\section*{Premises and conventions}

I want the saturation current that a long, uniformly doped n-type region contributes to a p--n junction, as a function of its doping. The depletion edge is at $x=0$, and the region extends from there to $x\to\infty$. The voltage $V$ is positive in forward bias, and the current density $J$ is positive along $+x$, from the p side to the n side. I write $q>0$ for the elementary charge, and $n_0$, $p_0$ for the equilibrium electron and hole densities. My premises are these.

\begin{enumerate}
\item The region is in the dark, one-dimensional and in steady state. Holes move by diffusion, with a coefficient $D$ that does not depend on doping.
\item The net density of ionised donors is $N$. Both $p_0$ and the hole density $p$ under bias are much smaller than $N$, so I set $n=n_0=N$ wherever the electron density appears as a factor.
\item The effective intrinsic density is defined by $n_{ie}^2=n_0p_0$. At fixed temperature $T$ it may depend on $N$.
\item The quasi-Fermi levels are flat across the depletion region, and the holes in the n region are nondegenerate.
\item With $\Delta p=p-p_0$, the net recombination rate per volume is
\begin{equation}
U=\frac{\Delta p}{\tau_0}+B\,(np-n_{ie}^2)+C\,n\,(np-n_{ie}^2),
\label{eq:U}
\end{equation}
where $\tau_0$, $B$ and $C$ are positive and independent of $N$. The terms describe recombination through defects, radiative recombination, and the Auger process with two electrons and one hole. A negative $U$ means net generation.
\end{enumerate}

The current $J$ below is the hole diffusion current of this region. The p side and generation in the depletion region are outside the model.

\section*{Step 1: the lifetime}

Quasi-neutrality makes the excess electron density equal to $\Delta p$. Therefore
\begin{equation}
np-n_{ie}^2=(n_0+\Delta p)(p_0+\Delta p)-n_0p_0=\Delta p\,(n_0+p_0+\Delta p).
\end{equation}
The bracket is $n_0+p$, which premise 2 reduces to $N$. Inserting $N\Delta p$ into \eqref{eq:U} gives $U=\Delta p/\tau$ with
\begin{equation}
\frac1\tau=\frac1{\tau_0}+BN+CN^2 .
\label{eq:tau}
\end{equation}

\section*{Step 2: the diffusion current}

In steady state the divergence of the hole flux $-D\,dp/dx$ equals $-U$. Since $p_0$ is uniform,
\begin{equation}
D\frac{d^2\Delta p}{dx^2}=\frac{\Delta p}{\tau}.
\end{equation}
I keep the solution that stays bounded at $x\to\infty$:
\begin{equation}
\Delta p(x)=\Delta p(0)\,e^{-x/L},\qquad L=\sqrt{D\tau}.
\end{equation}
Premise 4 makes the quasi-Fermi splitting at the edge equal to $qV$. The electron density there keeps its equilibrium value, so the splitting lies in the hole density:
\begin{equation}
\Delta p(0)=p_0\left(e^{qV/k_BT}-1\right).
\end{equation}
The current at the edge is
\begin{equation}
J=-qD\left.\frac{d\Delta p}{dx}\right|_{0}=\frac{qD}{L}\,\Delta p(0)=J_0\left(e^{qV/k_BT}-1\right),\qquad J_0=q\,p_0\sqrt{\frac D\tau}.
\label{eq:J0a}
\end{equation}

\section*{Step 3: the doping law}

Premises 2 and 3 give $p_0=n_{ie}^2/N$. I move the factor $1/N$ under the root in \eqref{eq:J0a} and insert \eqref{eq:tau}:
\begin{equation}
J_0=q\,n_{ie}^2\sqrt{D\left(\frac{1}{\tau_0N^2}+\frac BN+C\right)}.
\label{eq:J0}
\end{equation}
The Auger term has lost its dependence on $N$: the rate per hole grows as $N^2$, while the square of the equilibrium hole density carries $N^{-2}$.

\section*{Step 4: scaling and floor at constant $n_{ie}$}

Let $n_{ie}=n_i$ be constant for now. If one term under the root dominates, $J_0$ scales as $N^{-1}$ (defects), $N^{-1/2}$ (radiative) or $N^0$ (Auger). To follow the passage between these laws I differentiate the logarithm of \eqref{eq:J0}:
\begin{equation}
s=\frac{d\ln J_0}{d\ln N}=-\frac{1/\tau_0+BN/2}{1/\tau_0+BN+CN^2}.
\label{eq:s}
\end{equation}
The slope $s$ tends to $-1$ for $N\to0$ and to $0$ for $N\to\infty$, and it is negative at every finite $N$. So $J_0$ falls strictly with doping, towards the limit
\begin{equation}
J_A=q\,n_i^2\sqrt{DC}.
\label{eq:floor}
\end{equation}
This is the Auger floor. It is approached from above and not reached at finite $N$, because the other two terms in \eqref{eq:J0} are positive.

The middle law needs a further condition. The radiative term is the largest of the three when
\begin{equation}
\frac1{\tau_0B}<N<\frac BC ,
\label{eq:window}
\end{equation}
and this interval exists if and only if $B^2\tau_0>C$. An extended $N^{-1/2}$ range requires $B^2\tau_0\gg C$. A local slope of $-1/2$ does not by itself show that radiative recombination dominates: at $N=1/\sqrt{\tau_0C}$ the defect and Auger terms are equal, and \eqref{eq:s} gives $s=-1/2$ for any $B$.

\section*{Step 5: gap narrowing and the minimum}

Now I let the apparent gap shrink with doping. My model is $\Delta E=0$ for $N\le N_r$ and
\begin{equation}
\Delta E=E_b\ln\frac N{N_r}\quad(N\ge N_r),\qquad E_b>0 .
\end{equation}
The equilibrium product grows by the factor $e^{\Delta E/k_BT}$, so above $N_r$
\begin{equation}
n_{ie}^2=n_i^2\left(\frac N{N_r}\right)^{\gamma},\qquad \gamma=\frac{E_b}{k_BT}.
\label{eq:nie}
\end{equation}
The prefactor in \eqref{eq:J0} adds $\gamma$ to the slope \eqref{eq:s}. Over a common denominator,
\begin{equation}
\frac{d\ln J_0}{d\ln N}=\frac{P(N)}{2\,(1/\tau_0+BN+CN^2)},
\end{equation}
\begin{equation}
P(N)=2\gamma C N^2-(1-2\gamma)BN-\frac{2(1-\gamma)}{\tau_0}.
\label{eq:P}
\end{equation}

For $0<\gamma<1$ the leading coefficient is positive and the constant term is negative. The two roots therefore have opposite signs, and $P$ changes from negative to positive at the single positive root
\begin{equation}
N_m=\frac{(1-2\gamma)B+\sqrt{(1-2\gamma)^2B^2+16\gamma(1-\gamma)C/\tau_0}}{4\gamma C}.
\label{eq:Nm}
\end{equation}
Below $N_r$ there is no narrowing and $J_0$ falls, as in step 4. Since $J_0$ is continuous at $N_r$, its minimum lies at the larger of $N_m$ and $N_r$. For $\gamma\ge1$ no coefficient of $P$ is negative and the leading one is positive, so $J_0$ rises everywhere above $N_r$ and the minimum sits at $N_r$. In this model, then, any $E_b>0$ puts the minimum at a finite doping.

The floor survives as a lower bound. Because $n_{ie}\ge n_i$,
\begin{equation}
J_0(N)>q\,n_{ie}^2(N)\sqrt{DC}\ge J_A .
\end{equation}

\section*{Numerical illustration: a model n-HgCdTe absorber}

I take a model n-type infrared absorber of the HgCdTe kind at 200 K. All its other parameters are assumed, so the results belong to the model. I count densities per cubic micrometre.

\begin{itemize}
\item Assumed intrinsic density: $n_i=$ 100 $\mu$m$^{-3}$.
\item Assumed hole diffusion coefficient: $D=$ 5 cm$^2$/s.
\item Assumed defect lifetime: $\tau_0=$ 10 $\mu$s.
\item Assumed radiative coefficient: $B=$ 50 $\mu$m$^3$/s.
\item Assumed Auger coefficient: $C=$ 0.05 $\mu$m$^6$/s.
\item Assumed narrowing parameters: $E_b=$ 2 meV and $N_r=$ 1000 $\mu$m$^{-3}$.
\end{itemize}

First I check for a radiative range. The bounds in \eqref{eq:window} are $1/(\tau_0B)=$ 2000 $\mu$m$^{-3}$ and $B/C=$ 1000 $\mu$m$^{-3}$. The lower bound exceeds the upper one, so the radiative term is the largest at no doping.

The floor \eqref{eq:floor} is $J_A=$ 0.801 mA/cm$^2$. The narrowing exponent is $\gamma=$ 0.116, which lies between 0 and 1, and \eqref{eq:Nm} gives $N_m=$ 5890 $\mu$m$^{-3}$. This is above $N_r$, so it is the position of the minimum. There the lifetime \eqref{eq:tau} is 0.469 $\mu$s and the diffusion length is 15.3 $\mu$m. The ratio $p_0/N$ is 3.54 × 10⁻⁴, in accord with premise 2.

With \eqref{eq:nie} inserted in \eqref{eq:J0}, I obtain:

\begin{center}
\begin{tabular}{lcc}
Doping & $N$ ($\mu$m$^{-3}$) & $J_0$ (mA/cm$^2$)\\
\hline
$N_m/3$ & 1960 & 1.23\\
$N_m$ & 5890 & 1.09\\
$3N_m$ & 1.77 × 10⁴ & 1.15\\
\end{tabular}
\end{center}

The current is higher on both sides of $N_m$. The smallest saturation current of this model absorber is 1.09 mA/cm$^2$, which is 1.36 times its Auger floor.

The saturation current $J_0$ is plotted against the doping $N$ at 200 K, with and without gap narrowing and with the other parameters as listed above. The two curves coincide up to $N_r=$ 1000 $\mu$m$^{-3}$ and then separate. At constant $n_{ie}$ the current keeps falling towards $J_A$, whereas with narrowing it passes through a shallow minimum at $N_m$ and rises again.

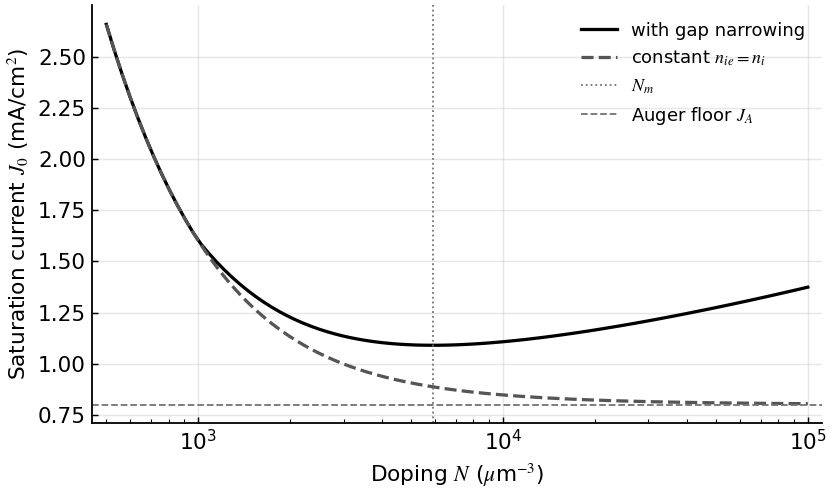

